# Berry curvature and quantum metric of a two-band model, applied to a gapped surface Dirac cone

## What I want to show

A two-band Bloch Hamiltonian in two dimensions has the form
$$H(\mathbf k)=d_0(\mathbf k)+\mathbf d(\mathbf k)\cdot\boldsymbol\sigma ,\qquad \mathbf d\in\mathbb R^3,\quad |\mathbf d|>0 .$$
Its energies are $d_0\pm|\mathbf d|$. With $\mathbf n=\mathbf d/|\mathbf d|$, the lower state $|u\rangle$ obeys $\mathbf n\cdot\boldsymbol\sigma|u\rangle=-|u\rangle$. I take $\mathbf d$ twice continuously differentiable and write $\partial_a=\partial/\partial k_a$.

My conventions for the lower band are
$$A_a=i\langle u|\partial_a u\rangle,\qquad \Omega=\partial_xA_y-\partial_yA_x=-2\,\mathrm{Im}\langle\partial_xu|\partial_yu\rangle,$$
$$g_{ab}=\mathrm{Re}\,\langle\partial_au|(1-|u\rangle\langle u|)|\partial_bu\rangle,\qquad C=\frac1{2\pi}\int_{BZ}\Omega\,d^2k .$$

The claim is
$$\boxed{\;\Omega=\tfrac12\,\mathbf n\cdot(\partial_x\mathbf n\times\partial_y\mathbf n),\qquad g_{ab}=\tfrac14\,\partial_a\mathbf n\cdot\partial_b\mathbf n,\qquad C=\deg\mathbf n\;}$$
where the degree refers to the map from the Brillouin torus, oriented by $(k_x,k_y)$, to the unit sphere, oriented by its outward normal.

For the magnetically gapped surface cone of Bi2Te3 I use the model
$$H=\hbar v(k_x\sigma_y-k_y\sigma_x)+m\sigma_z,\qquad \mathbf d=(-\hbar vk_y,\ \hbar vk_x,\ m),\qquad v>0,\ m\neq0 .$$
Here $\boldsymbol\sigma$ is the electron spin. Time reversal reverses both $\boldsymbol\sigma$ and $\mathbf k$. It therefore preserves the first term and changes the sign of the second, so $m$ requires broken time-reversal symmetry. I write $\varepsilon=\sqrt{m^2+\hbar^2v^2k^2}$ and $\Delta=2|m|$ for the full gap. For this cone the claim becomes
$$|\Omega(0)|=\frac{2\hbar^2v^2}{\Delta^2},\qquad \int_{\mathbb R^2}\Omega\,d^2k=\pi\,\mathrm{sgn}\,m .$$

For numbers I take an assumed velocity $v$ of 4 × 10⁵ m/s and an assumed surface gap $\Delta$ of 50 meV. Results that contain them belong to the model.

## Route A: projectors, with no choice of phase

### The geometric tensor as a trace

Let $P=|u\rangle\langle u|$. I collect curvature and metric in
$$Q_{ab}=\langle\partial_au|(1-P)|\partial_bu\rangle .$$
Normalisation makes $\langle u|\partial_au\rangle$ imaginary. The subtracted term $\langle\partial_xu|u\rangle\langle u|\partial_yu\rangle$ is then a product of two imaginary numbers, hence real. It drops out of $\mathrm{Im}\,Q_{xy}$, and
$$Q_{xy}=g_{xy}-\tfrac i2\Omega .$$

Next I remove the state vector. Differentiating $P^2=P$ gives $(\partial_aP)P+P\,\partial_aP=\partial_aP$. Multiplying by $P$ from both sides gives $2P(\partial_aP)P=P(\partial_aP)P$, so $P(\partial_aP)P=0$. With $\partial_aP=|\partial_au\rangle\langle u|+|u\rangle\langle\partial_au|$ this leaves
$$P\,\partial_aP=P(\partial_aP)(1-P)=|u\rangle\langle\partial_au|(1-P),$$
and in the same way $(\partial_bP)P=(1-P)|\partial_bu\rangle\langle u|$. Since $P^2=P$ and the trace is cyclic,
$$\mathrm{Tr}(P\,\partial_aP\,\partial_bP)=\langle\partial_au|(1-P)|\partial_bu\rangle=Q_{ab}.$$
The right-hand side no longer depends on the phase of $|u\rangle$, because $P$ does not.

### The Pauli trace

For the lower band $P=\frac12(1-\mathbf n\cdot\boldsymbol\sigma)$ and $\partial_aP=-\frac12\partial_a\mathbf n\cdot\boldsymbol\sigma$. The two minus signs of the derivatives cancel. I use
$$(\mathbf a\cdot\boldsymbol\sigma)(\mathbf b\cdot\boldsymbol\sigma)=\mathbf a\cdot\mathbf b+i(\mathbf a\times\mathbf b)\cdot\boldsymbol\sigma,\qquad \mathrm{Tr}\,\sigma_i=0,\qquad \mathrm{Tr}\,\sigma_i\sigma_j=2\delta_{ij},$$
and find
$$Q_{ab}=\frac18\mathrm{Tr}\Big[(1-\mathbf n\cdot\boldsymbol\sigma)\big(\partial_a\mathbf n\cdot\partial_b\mathbf n+i(\partial_a\mathbf n\times\partial_b\mathbf n)\cdot\boldsymbol\sigma\big)\Big]$$
$$=\frac14\Big[\partial_a\mathbf n\cdot\partial_b\mathbf n-i\,\mathbf n\cdot(\partial_a\mathbf n\times\partial_b\mathbf n)\Big].$$
The real part is $g_{ab}$. Comparing the imaginary part of $Q_{xy}$ with $-\Omega/2$ gives $\Omega=\frac12\mathbf n\cdot(\partial_x\mathbf n\times\partial_y\mathbf n)$. The upper band has $\mathbf n\to-\mathbf n$ in $P$, which reverses $\Omega$ and preserves $g_{ab}$. The term $d_0$ does not enter $P$ and so affects neither.

### The degree

The quantity $\mathbf n\cdot(\partial_x\mathbf n\times\partial_y\mathbf n)\,d^2k$ is the signed area that $\mathbf n$ sweeps on the unit sphere. For a differentiable map from a closed oriented surface to the sphere, the degree theorem says that the total signed area is $4\pi$ times the degree. Hence
$$C=\frac1{2\pi}\cdot\frac12\cdot4\pi\deg\mathbf n=\deg\mathbf n .$$

I check this on a closed zone with the dimensionless lattice model
$$\mathbf d=(\sin x,\ \sin y,\ 1+\cos x+\cos y),\qquad x,y\in[0,2\pi].$$
It is gapped, since $|\mathbf d|^2=1+2(1+\cos x)(1+\cos y)\ge1$.

To evaluate the curvature from $\mathbf d$ directly, I note that
$$\partial_a\mathbf n=\frac{\partial_a\mathbf d}{|\mathbf d|}-\mathbf n\,\frac{\partial_a|\mathbf d|}{|\mathbf d|}.$$
The second term is parallel to $\mathbf n$ and drops out of the triple product:
$$\Omega=\frac{\mathbf d\cdot(\partial_x\mathbf d\times\partial_y\mathbf d)}{2|\mathbf d|^3}.$$
For the lattice model the numerator $\mathbf d\cdot(\partial_x\mathbf d\times\partial_y\mathbf d)$ equals $\cos x+\cos y+\cos x\cos y=\frac12(|\mathbf d|^2-3)$. With $s=1+4(1+\cos x)$ and $\mu=1-1/s$ the length obeys $|\mathbf d|^2=s\,[1-\mu\sin^2(y/2)]$. The integral over $y$ then gives the complete elliptic integrals $K(\mu)=\int_0^{\pi/2}(1-\mu\sin^2t)^{-1/2}dt$ and $E(\mu)=\int_0^{\pi/2}(1-\mu\sin^2t)^{1/2}dt$:
$$\int_0^{2\pi}\Omega\,dy=\frac{K(\mu)-3E(\mu)}{\sqrt s},\qquad C=\frac1{2\pi}\int_0^{2\pi}\frac{K(\mu)-3E(\mu)}{\sqrt s}\,dx .$$
Numerical integration over $x$ gives $C=$ -1.0000. Route B will obtain the same integer by counting points.

### The Dirac cone

The cone has $\partial_x\mathbf d=(0,\hbar v,0)$ and $\partial_y\mathbf d=(-\hbar v,0,0)$. Their cross product is $(0,0,\hbar^2v^2)$, so
$$\Omega(\mathbf k)=\frac{\hbar^2v^2m}{2\varepsilon^3},\qquad \Omega(0)=\mathrm{sgn}(m)\frac{\hbar^2v^2}{2m^2}=\mathrm{sgn}(m)\frac{2\hbar^2v^2}{\Delta^2}.$$
For the metric I also need $|\mathbf d|\,\partial_a|\mathbf d|=\mathbf d\cdot\partial_a\mathbf d=\hbar^2v^2k_a$. Then
$$g_{ab}=\frac{\partial_a\mathbf d\cdot\partial_b\mathbf d-(\mathbf n\cdot\partial_a\mathbf d)(\mathbf n\cdot\partial_b\mathbf d)}{4|\mathbf d|^2}=\frac{\hbar^2v^2}{4\varepsilon^2}\left(\delta_{ab}-\frac{\hbar^2v^2k_ak_b}{\varepsilon^2}\right).$$
At the centre $g_{ab}(0)=\delta_{ab}\,\hbar^2v^2/\Delta^2$, so $\mathrm{tr}\,g(0)=|\Omega(0)|$. Away from it,
$$\mathrm{tr}\,g-|\Omega|=\frac{\hbar^2v^2}{4\varepsilon^2}\left(1-\frac{|m|}{\varepsilon}\right)^2\ge0 .$$

The flux follows by direct integration with $\varepsilon\,d\varepsilon=\hbar^2v^2k\,dk$:
$$\int_{\mathbb R^2}\Omega\,d^2k=\pi m\int_0^\infty\frac{\hbar^2v^2k\,dk}{\varepsilon^3}=\pi m\int_{|m|}^\infty\frac{d\varepsilon}{\varepsilon^2}=\pi\,\mathrm{sgn}\,m .$$

With the assumed $v$ and $\Delta$, the peak curvature $|\Omega(0)|$ is 55.5 nm², and each diagonal element of $g(0)$ is 27.7 nm².

The curvature and the trace of the metric start from the same peak at the centre of the cone, and away from it the curvature falls below the trace. The plot shows $|\Omega|$ and $\mathrm{tr}\,g$ on a logarithmic scale against $k$, with $v$ fixed at 4 × 10⁵ m/s and $\Delta$ at 50 meV.

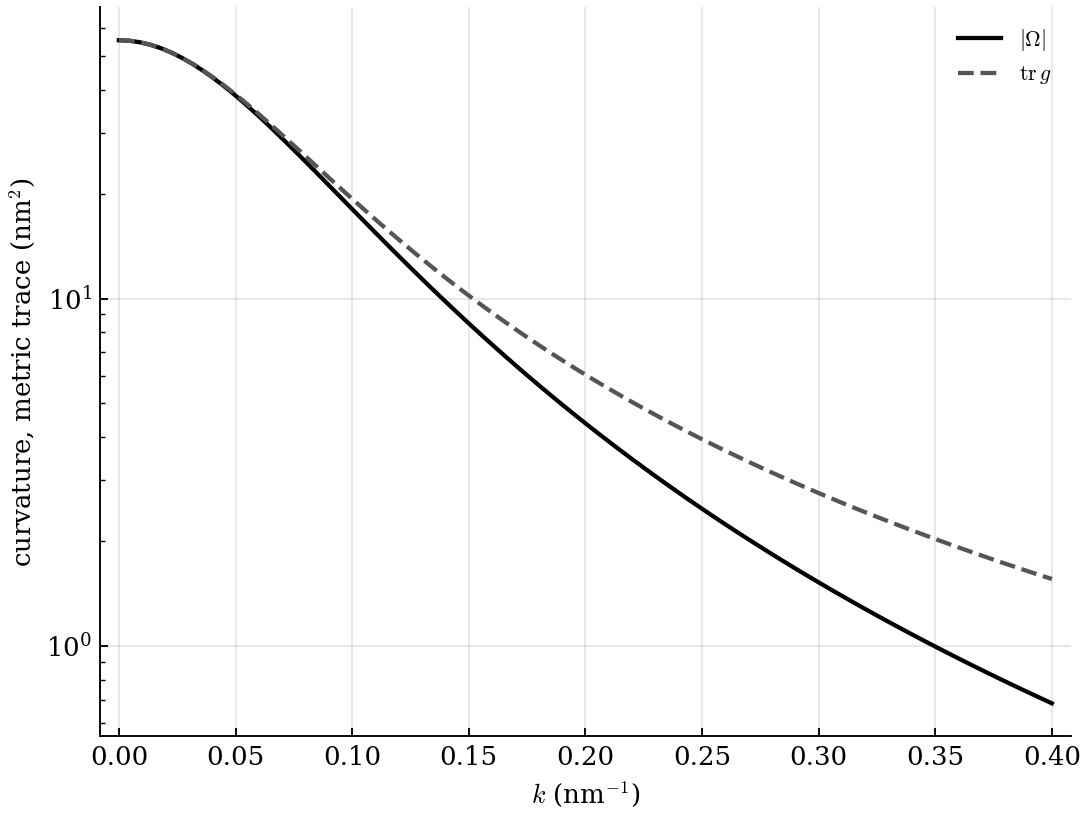

## Route B: an explicit spinor and Stokes' theorem

Here I start again from the definitions of $A_a$, $\Omega$ and $g_{ab}$. I use neither the trace nor the formulas in $\mathbf d$.

### Connection and curvature

I parametrise $\mathbf n=(\sin\theta\cos\phi,\sin\theta\sin\phi,\cos\theta)$ and choose
$$|u\rangle=\begin{pmatrix}-e^{-i\phi}\sin(\theta/2)\\ \cos(\theta/2)\end{pmatrix}
=\frac1{\sqrt{2(1+n_z)}}\begin{pmatrix}-(n_x-in_y)\\1+n_z\end{pmatrix}.$$
This spinor is orthogonal to the upper state $(\cos(\theta/2),\,e^{i\phi}\sin(\theta/2))^T$, so it is the lower state. Its second form shows that it is a smooth function of $\mathbf n$ except at the south pole $\mathbf n=-\hat{\mathbf z}$.

In $\langle u|\partial_au\rangle$ the two terms with $\partial_a\theta$ cancel. The phase contributes $-i\sin^2(\theta/2)\,\partial_a\phi$, so
$$A_a=\sin^2(\theta/2)\,\partial_a\phi=\tfrac12(1-\cos\theta)\,\partial_a\phi .$$
In the curl the mixed second derivatives of $\phi$ cancel, which leaves
$$\Omega=\tfrac12\sin\theta\,(\partial_x\theta\,\partial_y\phi-\partial_y\theta\,\partial_x\phi).$$
On the sphere $\partial_a\mathbf n=\mathbf e_\theta\,\partial_a\theta+\mathbf e_\phi\sin\theta\,\partial_a\phi$, and $\mathbf n\cdot(\mathbf e_\theta\times\mathbf e_\phi)=1$. The right-hand side is therefore $\frac12\mathbf n\cdot(\partial_x\mathbf n\times\partial_y\mathbf n)$.

### The metric

Differentiating the spinor gives
$$\mathrm{Re}\langle\partial_au|\partial_bu\rangle=\tfrac14\partial_a\theta\,\partial_b\theta+\sin^2(\theta/2)\,\partial_a\phi\,\partial_b\phi .$$
The projected part is $\langle\partial_au|u\rangle\langle u|\partial_bu\rangle=A_aA_b=\sin^4(\theta/2)\,\partial_a\phi\,\partial_b\phi$. I subtract it and use $\sin^2(\theta/2)\cos^2(\theta/2)=\frac14\sin^2\theta$:
$$g_{ab}=\tfrac14\left(\partial_a\theta\,\partial_b\theta+\sin^2\theta\,\partial_a\phi\,\partial_b\phi\right)=\tfrac14\,\partial_a\mathbf n\cdot\partial_b\mathbf n .$$

The angles are singular where $\mathbf n=\pm\hat{\mathbf z}$. At such a point I first apply a constant unitary rotation of the spin basis. It leaves $\Omega$ and $g_{ab}$ unchanged and rotates $\mathbf n$ rigidly. Scalar and triple products survive a proper rotation, so both formulas hold there as well.

### The degree as a count

By Sard's theorem almost every point of the sphere is a regular value of $\mathbf n$. After a constant rotation I can take $-\hat{\mathbf z}$ to be one. Its preimages $\mathbf k_j$ on the compact torus are then finite in number, and at each of them
$$J_j=\partial_xn_x\,\partial_yn_y-\partial_yn_x\,\partial_xn_y\neq0 .$$

I cut a small disc $D_j$ around each $\mathbf k_j$. On the rest of the torus $|u\rangle$ is periodic and differentiable, and so Stokes' theorem applies. The torus has no outer boundary, and the discs enter with reversed orientation:
$$\int_{BZ\setminus\cup D_j}\Omega\,d^2k=-\sum_j\oint_{\partial D_j}\mathbf A\cdot d\mathbf k .$$
As the discs shrink, $\theta\to\pi$ on their edges and $\mathbf A$ approaches $\nabla\phi$. Each loop integral tends to $2\pi$ times the winding of $\phi$, and that winding is $\mathrm{sgn}\,J_j$ because $(n_x,n_y)$ is an invertible linear map to leading order. The curvature is bounded, so the flux through the discs themselves vanishes in the limit. Thus
$$C=-\sum_j\mathrm{sgn}\,J_j .$$
At the south pole $\mathbf n\cdot(\partial_x\mathbf n\times\partial_y\mathbf n)=n_zJ_j=-J_j$. Each summand $-\mathrm{sgn}\,J_j$ is therefore $+1$ where the map preserves orientation and $-1$ where it reverses it. Their sum is the degree.

In the lattice model of Route A, $\mathbf n=-\hat{\mathbf z}$ requires $\sin x=\sin y=0$ and $1+\cos x+\cos y<0$. The single solution is $(\pi,\pi)$. Near it $(n_x,n_y)\approx(-q_x,-q_y)$, where $\mathbf q$ is the displacement from that point. Hence $J=1$ and $C=-1$, in agreement with the integral.

### The Dirac cone from one loop

For the cone $d_x+id_y=i\hbar v(k_x+ik_y)$, so $\phi$ is the polar angle of $\mathbf k$ plus $\pi/2$ and winds once around a circle of radius $K$. On that circle $\cos\theta=m/\varepsilon_K$ with $\varepsilon_K=\sqrt{m^2+\hbar^2v^2K^2}$.

For $m>0$ the disc maps into the northern hemisphere, where the spinor is regular. The flux is
$$\Phi(K)=\oint\mathbf A\cdot d\mathbf k=\pi(1-\cos\theta)=\pi\left(1-\frac{m}{\varepsilon_K}\right).$$
For $m<0$ the centre maps to the south pole. I replace $|u\rangle$ by $e^{i\phi}|u\rangle$, which is regular there. This changes $A_a$ to $A_a-\partial_a\phi=-\frac12(1+\cos\theta)\,\partial_a\phi$ and gives $\Phi(K)=-\pi(1-|m|/\varepsilon_K)$. Both cases read
$$\Phi(K)=\pi\,\mathrm{sgn}(m)\left(1-\frac{|m|}{\varepsilon_K}\right).$$

For $K\to\infty$ this is $\pi\,\mathrm{sgn}\,m$. For $K\to0$ the flux per area gives
$$\Omega(0)=\lim_{K\to0}\frac{\Phi(K)}{\pi K^2}=\mathrm{sgn}(m)\frac{\hbar^2v^2}{2m^2}=\mathrm{sgn}(m)\frac{2\hbar^2v^2}{\Delta^2}.$$
The cone covers one open hemisphere, of solid angle $2\pi$, and half of that solid angle is the flux magnitude $\pi$. The value $\Phi/2\pi=\pm\frac12$ is no contradiction to an integer $C$, because the momentum plane of the cone is not a closed surface.

The loop formula also tells me how much flux belongs to a finite energy window. I take the compiled Bi2Te3 band gap $E_g$ of 0.17 eV (Park 2016) as the window. I assume that $d_0$ is constant and lies at its centre. Both cone energies are inside the window while $\varepsilon<E_g/2$, so the edge is at
$$K_w=\frac{\Delta}{2\hbar v}\sqrt{\left(\frac{E_g}{\Delta}\right)^2-1},\qquad \frac{|\Phi(K_w)|}{\pi}=1-\frac{\Delta}{E_g}.$$
In the model $K_w$ is 0.309 nm⁻¹, and the disc carries 70.6 % of the total flux. The velocity sets the radius of the disc but cancels from this share.

## What each route assumes

**Both routes** assume two bands, a nonzero $|\mathbf d|$ and a differentiable $\mathbf d$. The statement about $C$ also needs a Hamiltonian that is periodic on a closed Brillouin torus. The cone results need the linear $\mathbf d$ written above with constant $v$ and $m$, and the flux $\pi\,\mathrm{sgn}\,m$ needs the limit of an infinite momentum plane.

**Route A** assumes that $P$ is differentiable and uses the algebra of the Pauli matrices. It needs no global phase of $|u\rangle$ and no coordinates on the sphere. For the integer it takes over the degree theorem for the signed area.

**Route B** assumes a state vector that is differentiable on each patch, and second derivatives of $\mathbf n$ that commute, so that the curl can be formed. It needs a rotation of the spin basis or a change of phase at the singular pole. For the integer it uses Stokes' theorem and a regular value supplied by Sard's theorem, and the degree appears as a signed count of preimages.